Kinetic and interaction components of the exchange-correlation potential

1. Premises and definitions

We use Hartree atomic units. N electrons obey the time-dependent Schrödinger equation with

H = Σᵢ [−½∇ᵢ² + v(rᵢ,t)] + Σ_(i<k) w(rᵢ − rₖ).

The potentials v and w are real and independent of spin, and w is even. The normalized, antisymmetric wave function Ψ is smooth enough for the derivatives below and decays fast enough for integrals to converge and surface terms to vanish. The density n is positive. Time arguments are suppressed.

The Kohn–Sham (KS) system consists of N noninteracting electrons in a potential v_s. We assume that a v_s exists which reproduces n at all times from the chosen KS initial state, with the same smoothness and decay. The exchange-correlation (xc) potential is defined by

v_s = v + v_H + v_xc,  v_H(r) = ∫ n(y) w(r − y) dy.  (1)

With spins summed, and dots standing for the remaining coordinates, which are integrated over, define

ρ₁(r′,r) = N ∫ Ψ*(r′,…) Ψ(r,…),
Γ(r′,r;y) = N(N − 1) ∫ Ψ*(r′,y,…) Ψ(r,y,…).

The density and current density are

n = ρ₁(r,r),  j = (1/(2i)) (∇ − ∇′)ρ₁ at r′ = r,  (2)

where ∇′ acts on r′. The pair density P defines the xc hole n_xc:

P(r,y) = Γ(r,r;y) = n(r)[n(y) + n_xc(r,y)].  (3)

Since ∫ P dy = (N − 1)n(r), the hole integrates over y to −1. A subscript s marks KS quantities.

2. The motion of the density matrix

Predict: when ρ₁ is differentiated in time, which terms of H drop out?

The Schrödinger equation gives i∂ρ₁/∂t = N ∫ [Ψ*(HΨ) − (HΨ)*Ψ], with r′ in each starred factor and r in the other. Terms of H that do not involve the first electron are Hermitian in the integrated coordinates, so they cancel. The N − 1 interactions of the first electron contribute equally, by antisymmetry. Hence

i∂ρ₁/∂t = [−½(∇² − ∇′²) + v(r) − v(r′)]ρ₁ + ∫ [w(r − y) − w(r′ − y)] Γ(r′,r;y) dy.  (4)

At r′ = r the potential terms vanish. Writing ∇² − ∇′² = (∇ + ∇′)·(∇ − ∇′), and noting that ∇ + ∇′ differentiates along the diagonal r′ = r, we obtain the continuity equation

∂n/∂t = −∇·j.  (5)

3. The local force balance

By (2), ∂j/∂t follows from applying −½(∇ − ∇′) to the right side of (4) and then setting r′ = r.

Predict: what remains of the term containing v?

The factor v(r) − v(r′) vanishes on the diagonal, so the surviving term is the one in which this factor is differentiated. That derivative is 2∇v, which leaves −n∇v. In the same way the interaction leaves −∫ P ∇w dy, where ∇w is the gradient of w(r − y) with respect to r. The kinetic term leaves −Q, with

Q = ¼(∇′ − ∇)(∇² − ∇′²)ρ₁ at r′ = r.

Inserting (3) separates the Hartree force from the force of the hole:

∂j/∂t = −Q − n∇(v + v_H) − n ∫ n_xc ∇w dy.  (6)

The same steps without an interaction give, for the KS system,

∂j_s/∂t = −Q_s − n∇v_s.  (7)

4. Equating the two systems

Predict: the systems share n. Which combination of (6) and (7) must therefore agree?

By (5), ∂²n/∂t² = −∇·∂j/∂t in each system, so the divergences agree. On substituting (1), the terms in v and v_H cancel:

∇·(n∇v_xc) = ∇·[ ¼(∇′ − ∇)(∇² − ∇′²)(ρ₁ − ρ₁s) at r′ = r + n ∫ n_xc(r,y) ∇w(r − y) dy ].  (8)

The first source term is kinetic and comes from the difference between the two density matrices. The second is the interaction of an electron with its hole.

5. Integration in one dimension

Predict: may the divergence be removed from both sides of (8)?

Subtracting (7) from (6) shows that n∇v_xc minus the square bracket in (8) equals ∂(j − j_s)/∂t. Equation (8) says that this field has zero divergence, which in three dimensions still allows a nonzero curl. In one dimension it makes the field independent of x. Both currents vanish at infinity, so the field is zero.

To simplify Q, put X = (x + x′)/2 and u = x − x′. With ∂ and ∂′ the derivatives in x and x′, we have ∂ + ∂′ = ∂/∂X and ∂ − ∂′ = 2∂/∂u. Then

Q = −¼(∂ + ∂′)(∂ − ∂′)²ρ₁ at x′ = x, so Q = dΠ/dx,

where Π = −∂²ρ₁/∂u² at u = 0 is the momentum flux. Equivalently, Π = ∂∂′ρ₁ − ¼ d²n/dx² on the diagonal, so ∫ Π dx = N⟨p²⟩, with p the momentum of one electron. Division by n gives the result:

v_xc = v_c^T + v_xc^W,
dv_c^T/dx = (1/n) d(Π − Π_s)/dx,  (9)
dv_xc^W/dx = ∫ n_xc(x,y) ∂w(x − y)/∂x dy.  (10)

These equations fix the kinetic component v_c^T and the interaction component v_xc^W, each up to an additive function of time.

6. Two harmonically coupled electrons

Take a one-dimensional spin singlet with

v = ½ω(t)²x²,  w = −½λ(x₁ − x₂)²,

where λ > 0 makes the force repulsive and ω² > 2λ keeps the pair bound. In the coordinates ξ = (x₁ + x₂)/√2 and η = (x₁ − x₂)/√2, H separates into oscillators of frequencies ω and Ω = √(ω² − 2λ).

Starting from the ground state, the spatial wave function is g_a(ξ)g_b(η), where

g_a(ξ) = (2πa²)^(−1/4) exp[−ξ²/(4a²) + iȧξ²/(2a) + iχ]

and a dot denotes a time derivative. Substitution in the oscillator equation gives dχ/dt = −1/(4a²) from the terms free of ξ. The terms in ξ², and likewise those in η², give

ä + ω²a = 1/(4a³),  b̈ + Ω²b = 1/(4b³).  (11)

The first mode has ⟨ξ²⟩ = a² and mean squared momentum ȧ² + 1/(4a²), and the second has the same with b. The positions x₁ and x₂ are therefore jointly normal, with zero mean, variance σ² and correlation coefficient c:

σ² = (a² + b²)/2,  c = (a² − b²)/(a² + b²).

The density is n = 2(2πσ²)^(−1/2) exp[−x²/(2σ²)].

Predict: how much must be known about the hole to evaluate (10)?

Since ∂w/∂x = −λ(x − y), its integral and first moment suffice. The integral is −1. For a joint normal distribution the mean of y at given x is cx, while n(y) has zero first moment, so ∫ y n_xc dy = cx. Thus dv_xc^W/dx = −λ(−x − cx). Choosing each component to vanish at x = 0,

v_xc^W = ½k_W x²,  k_W = λ(1 + c).  (12)

7. The Gaussian density matrix

Integrating a Gaussian over one coordinate leaves a Gaussian, so ln ρ₁ is a constant plus a quadratic form in X and u. Hermiticity turns u → −u into complex conjugation, which makes the X² and u² coefficients real and the Xu coefficient imaginary:

ρ₁ = n(X) exp(iγXu − ½θu²).

Equation (2) gives j = nγx, and (5) then requires γ = σ̇/σ. The flux is Π = n(γ²x² + θ), whose integral gives ⟨p²⟩ = σ̇² + θ. Because the modes are independent with zero mean momentum, ⟨p²⟩ is the average of their mean squared momenta:

θ = ½(ȧ² + ḃ²) + (1/a² + 1/b²)/8 − σ̇².  (13)

For the KS state take the doubly occupied orbital g_σ(x), which has the density n. As in (11), it evolves in v_s = ½k_s x² with

σ̈ + k_s σ = 1/(4σ³).  (14)

Its density matrix has the form above, with the same γ and with θ_s = 1/(4σ²).

Predict: does the flow term nγ²x² contribute to v_c^T?

It cancels, leaving Π − Π_s = n(θ − θ_s). Since (dn/dx)/n = −x/σ², equation (9) gives v_c^T = ½k_T x² with k_T = −(θ − θ_s)/σ². Using σσ̇ = (aȧ + bḃ)/2 in (13),

θ − θ_s = [(aḃ − bȧ)² + (a² − b²)²/(4a²b²)]/(4σ²).

The definitions of σ and c imply a²b² = σ⁴(1 − c²) and ċ = ab(bȧ − aḃ)/σ⁴. Hence

k_T = −(c²/σ⁴ + ċ²)/[4(1 − c²)].  (15)

Because |c| < 1, k_T cannot be positive. The interaction component depends on the present correlation c, whereas the kinetic component also depends on its rate of change.

Predict: how can the sum k_xc = k_T + k_W be checked without (9) and (10)?

Invert (14) for k_s. Differentiating σ² twice and using (11) and (13) gives σσ̈ = θ − ω²σ² + λb², where b² = (1 − c)σ². Therefore k_s = k_T + ω² − λ(1 − c). The Hartree potential has dv_H/dx = −2λx, so (1) gives

k_xc = k_s − ω² + 2λ = k_T + λ(1 + c),

in agreement with (12) and (15).

8. Numerical illustration

Assume the model parameters λ = 0.3 and a trap frequency switched at t = 0 from ω₀ = 1 to ω₁ = 1.5. The relative frequency changes from Ω₀ = 0.632 to Ω₁ = 1.28. The solution of (11) that starts at rest in the ground state is

a² = [cos²(ω₁t) + (ω₀/ω₁)² sin²(ω₁t)]/(2ω₀),

and b² is the same with Ω₀ and Ω₁.

Define the adiabatic curvature k_ad as the k_xc of the ground state that has the same instantaneous density and the same λ. A ground state with mode frequencies ω_g and Ω_g = √(ω_g² − 2λ) has σ² = (1/ω_g + 1/Ω_g)/4. This falls monotonically from infinity to zero as ω_g rises from √(2λ), so each σ selects one ω_g. Equations (12) and (15), with c = (Ω_g − ω_g)/(Ω_g + ω_g) and ċ = 0, then give k_ad.

Predict: which component can become large while c is near zero?

t | σ² | c | k_T | k_W | k_xc | k_ad
0 | 0.645 | -0.225 | -0.032 | 0.232 | 0.200 | 0.200
2 | 0.555 | -0.108 | -0.060 | 0.267 | 0.207 | 0.223
4 | 0.386 | 0.239 | -0.235 | 0.372 | 0.137 | 0.260
6 | 0.329 | 0.378 | -0.555 | 0.413 | -0.142 | 0.271
8 | 0.436 | -0.036 | -0.419 | 0.289 | -0.130 | 0.250

At t = 8, c is near zero but ċ = 1.29, and the kinetic component outweighs the interaction component. The curvature k_xc is negative while k_ad is positive, although both belong to the same density. Of the difference k_xc − k_ad, the kinetic component supplies -0.403 and the interaction component 0.022. The xc potential of this model is therefore not determined by the instantaneous density: it has memory, and at this instant the kinetic component carries most of it.

Time t after the switch runs along the horizontal axis of the plot, which shows k_T, k_W, their sum k_xc and the adiabatic curvature k_ad for λ = 0.3, ω₀ = 1 and ω₁ = 1.5. The curves of k_xc and k_ad start together, but k_ad stays positive and varies little. The interaction component also stays positive, so k_xc changes sign where the negative kinetic component grows to outweigh it.

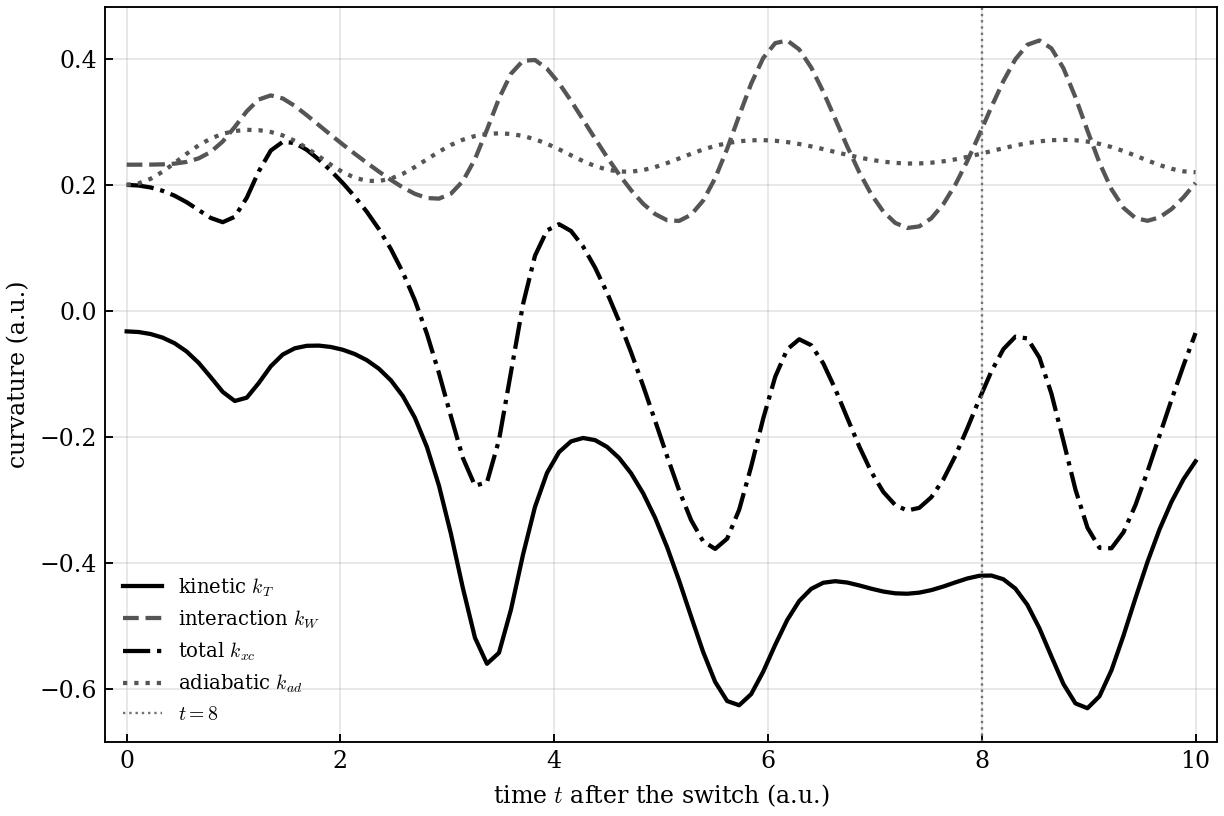

